\paragraph{Beside the decay function.}
Let a steady field be removed at $t=0$ from a linear, time-invariant dielectric, and let the slow part of its polarisation decay in proportion to
\begin{equation}
\phi(t)=\exp\left[-(t/\tau)^{\beta}\right],\qquad 0<\beta<1,\quad \tau>0 .
\label{kww}
\end{equation}
Fields vary as $e^{i\omega t}$ with $\omega>0$, and $\varepsilon^*=\varepsilon'-i\varepsilon''$ is the relative permittivity. The slow part contributes a step $\Delta\varepsilon$ above the high-frequency value $\varepsilon_\infty$. The response to a short field pulse is proportional to $-d\phi/dt$, so that, after an integration by parts,
\begin{equation}
\frac{\varepsilon^*-\varepsilon_\infty}{\Delta\varepsilon}
=\int_0^\infty\left(-\frac{d\phi}{dt}\right)e^{-i\omega t}\,dt
=1-i\omega\int_0^\infty\phi\,e^{-i\omega t}\,dt .
\label{eps}
\end{equation}
Minus the imaginary part is the loss:
\begin{equation}
\varepsilon''(\omega)=\Delta\varepsilon\,\omega\int_0^\infty\phi(t)\cos\omega t\,dt .
\label{loss}
\end{equation}
The numbers below belong to a model gate-oxide film with assumed parameters $\beta=$ 0.7, $\tau=$ 1 s and $\Delta\varepsilon=$ 2.

\paragraph{Beside ``the exponent is known, so the spectrum is known''. This attempt is wrong.}
The Cole--Davidson function $(1+i\omega\tau_{\mathrm{CD}})^{-\gamma}$ has a loss that falls as $\omega^{-\gamma}$ at high frequency. The loss of the Kohlrausch function falls as $\omega^{-\beta}$. Put therefore $\gamma=\beta$ and $\tau_{\mathrm{CD}}=\tau$:
\begin{equation}
\frac{\varepsilon^*-\varepsilon_\infty}{\Delta\varepsilon}
=\frac{1}{(1+i\omega\tau)^{\beta}}
\qquad\text{(wrong)} .
\label{wrong}
\end{equation}
To first order in $\omega\tau$ the right-hand side is $1-i\beta\omega\tau$. The loss is then $\Delta\varepsilon\,\beta\omega\tau$, and the mean relaxation time is $\beta\tau$. For the film this gives a mean of 0.700 s and, at 0.002 Hz, a loss of 0.0176. Both values are wrong.

\paragraph{The symptom.}
Since $|\phi\cos\omega t|\le\phi$ and $\phi$ is integrable, equation \eqref{loss} gives $\varepsilon''/(\Delta\varepsilon\,\omega)\to\int_0^\infty\phi\,dt$ as $\omega\to0$. The low-frequency slope is thus the area under the decay curve. Because $\phi$ decreases, rectangles whose heights are taken at their right-hand ends lie under the curve:
\begin{equation}
\frac1\tau\int_0^\infty\phi\,dt>
\tfrac12\phi(\tau/2)+\tfrac12\phi(\tau)+\phi(2\tau)+\phi(3\tau).
\label{boxes}
\end{equation}
For the film the right-hand side is 0.767. The attempt claims that the whole area is 0.7, which is less than this part of it.

\paragraph{The faulty line.}
It is ``put $\gamma=\beta$ and $\tau_{\mathrm{CD}}=\tau$''. The pulse responses of the two functions, Kohlrausch first, are
\begin{equation}
\frac{\beta}{\tau}\left(\frac t\tau\right)^{\beta-1}e^{-(t/\tau)^\beta},
\qquad
\frac{1}{\Gamma(\gamma)\,\tau_{\mathrm{CD}}}
\left(\frac{t}{\tau_{\mathrm{CD}}}\right)^{\gamma-1}e^{-t/\tau_{\mathrm{CD}}} .
\label{pulses}
\end{equation}
Equal powers of $t$ at short times require $\gamma=\beta$. The ratio of the second response to the first is then a constant times $\exp[(t/\tau)^\beta-t/\tau_{\mathrm{CD}}]$, which tends to zero at long times because $\beta<1$. Hence no choice of $\gamma$ and $\tau_{\mathrm{CD}}$ makes the functions equal. A shared exponent says that the high-frequency powers agree; it fixes neither the prefactor nor the mean time.

\paragraph{Beside the moments, mended.}
The function $\exp[-(t/\tau)^\beta]$ is completely monotone for $0<\beta<1$. By Bernstein's theorem it is a superposition of exponentials with non-negative weight. Write $x$ for the relaxation time and $G$ for the weight per unit of $\ln x$:
\begin{equation}
\phi(t)=\int_0^\infty G(\ln x)\,e^{-t/x}\,\frac{dx}{x},
\qquad
\langle x^n\rangle=\int_0^\infty x^n G(\ln x)\,\frac{dx}{x} .
\label{dist}
\end{equation}
Multiply the first relation by $t^{n-1}$, with $n>0$, and integrate over $t$. The integrand is non-negative, so the order of integration may be exchanged, and each exponential gives $\Gamma(n)x^n$. On the other side put $u=(t/\tau)^\beta$:
\begin{equation}
\Gamma(n)\langle x^n\rangle=\int_0^\infty t^{n-1}\phi\,dt
=\frac{\tau^n}{\beta}\int_0^\infty u^{n/\beta-1}e^{-u}\,du .
\end{equation}
Therefore
\begin{equation}
\langle x^n\rangle=\tau^n\,\frac{\Gamma(n/\beta)}{\beta\,\Gamma(n)},
\qquad
\langle x\rangle=\frac{\tau}{\beta}\,\Gamma\!\left(\frac1\beta\right).
\label{moments}
\end{equation}

\paragraph{Beside the asymptotes.}
The area under $\phi$ is $\langle x\rangle$, so the low-frequency limit of \eqref{loss} is
\begin{equation}
\varepsilon''\to\Delta\varepsilon\,\omega\langle x\rangle
\qquad(\omega\tau\to0).
\label{low}
\end{equation}
For high frequencies, turn the path in \eqref{eps} to $t=-iv/\omega$ with $v>0$. In the quadrant crossed, $\mathrm{Re}\,t^\beta\ge|t|^\beta\cos(\beta\pi/2)>0$ and $|e^{-i\omega t}|\le1$, so the distant arc contributes nothing. This gives
\begin{equation}
\frac{\varepsilon^*-\varepsilon_\infty}{\Delta\varepsilon}
=1-\int_0^\infty e^{-v}e^{-z}\,dv,
\qquad
z=\left(\frac{v}{\omega\tau}\right)^{\beta}e^{-i\beta\pi/2}.
\label{rotated}
\end{equation}
Since $\mathrm{Re}\,z\ge0$, the error of replacing $e^{-z}$ by $1-z$ is at most $|z|^2/2$. After integration it is of order $(\omega\tau)^{-2\beta}$. The term in $z$ gives $\Gamma(1+\beta)(\omega\tau)^{-\beta}e^{-i\beta\pi/2}$, whence
\begin{equation}
\varepsilon''\to\Delta\varepsilon\,\Gamma(1+\beta)
\sin\!\left(\frac{\beta\pi}{2}\right)(\omega\tau)^{-\beta}
\qquad(\omega\tau\to\infty).
\label{high}
\end{equation}

\paragraph{Beside the distribution for $\beta=1/2$.}
The claim is
\begin{equation}
G(\ln x)=\sqrt{\frac{x}{4\pi\tau}}\;e^{-x/(4\tau)} .
\label{half}
\end{equation}
Insert it in \eqref{dist} and put $x=4\tau y^2$, $a=\tfrac12\sqrt{t/\tau}$. The integral becomes $(2/\sqrt\pi)\,I$ with
\begin{equation}
I=\int_0^\infty e^{-y^2-a^2/y^2}\,dy .
\end{equation}
For $a>0$ the substitution $y\to a/y$ gives the same $I$ with an extra factor $a/y^2$ in the integrand. Add the two forms and use $s=y-a/y$, which runs from $-\infty$ to $\infty$:
\begin{equation}
2I=e^{-2a}\int_{-\infty}^{\infty}e^{-s^2}\,ds=\sqrt\pi\,e^{-2a}.
\end{equation}
The superposition is thus $e^{-2a}=\exp[-(t/\tau)^{1/2}]$, as required. Uniqueness of the Laplace transform makes \eqref{half} the distribution sought.

\paragraph{The size of the error.}
By \eqref{moments} the film's mean relaxation time is 1.27 s, and \eqref{low} gives a loss of 0.0318 at 0.002 Hz. The attempt multiplies both by
\begin{equation}
\frac{\beta\tau}{\langle x\rangle}=\frac{\beta^2}{\Gamma(1/\beta)},
\end{equation}
which is 0.553 here: the mean time and the low-frequency loss come out 45 per cent too small. At high frequency \eqref{wrong} tends to a loss of $\Delta\varepsilon\sin(\beta\pi/2)(\omega\tau)^{-\beta}$, which lacks the factor $\Gamma(1+\beta)$ of \eqref{high} and is 10 per cent too large. The two errors have opposite signs, so no change of $\Delta\varepsilon$ alone removes both.

Nor does a new $\tau_{\mathrm{CD}}$ at $\gamma=\beta$. The correct mean requires $\tau_{\mathrm{CD}}/\tau=\Gamma(1/\beta)/\beta^2$, which is 1.81; the correct high-frequency loss requires $\Gamma(1+\beta)^{-1/\beta}$, which is 1.15.

The reduced frequency $\omega\tau$ is varied in the plot of the Cole--Davidson loss divided by the Kohlrausch loss, with $\gamma=\beta=$ 0.7 and equal $\Delta\varepsilon$, for three choices of $\tau_{\mathrm{CD}}$. With $\tau_{\mathrm{CD}}=\tau$ the ratio is too small at low frequency and too large at high frequency. Matching the mean time leaves the high-frequency loss too small, and matching the high-frequency loss leaves the low-frequency loss too small.

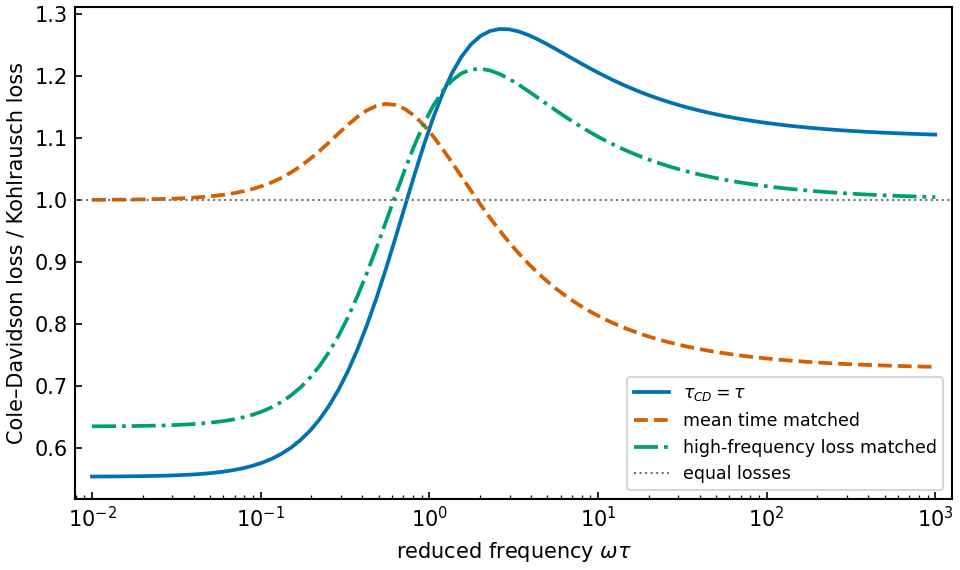

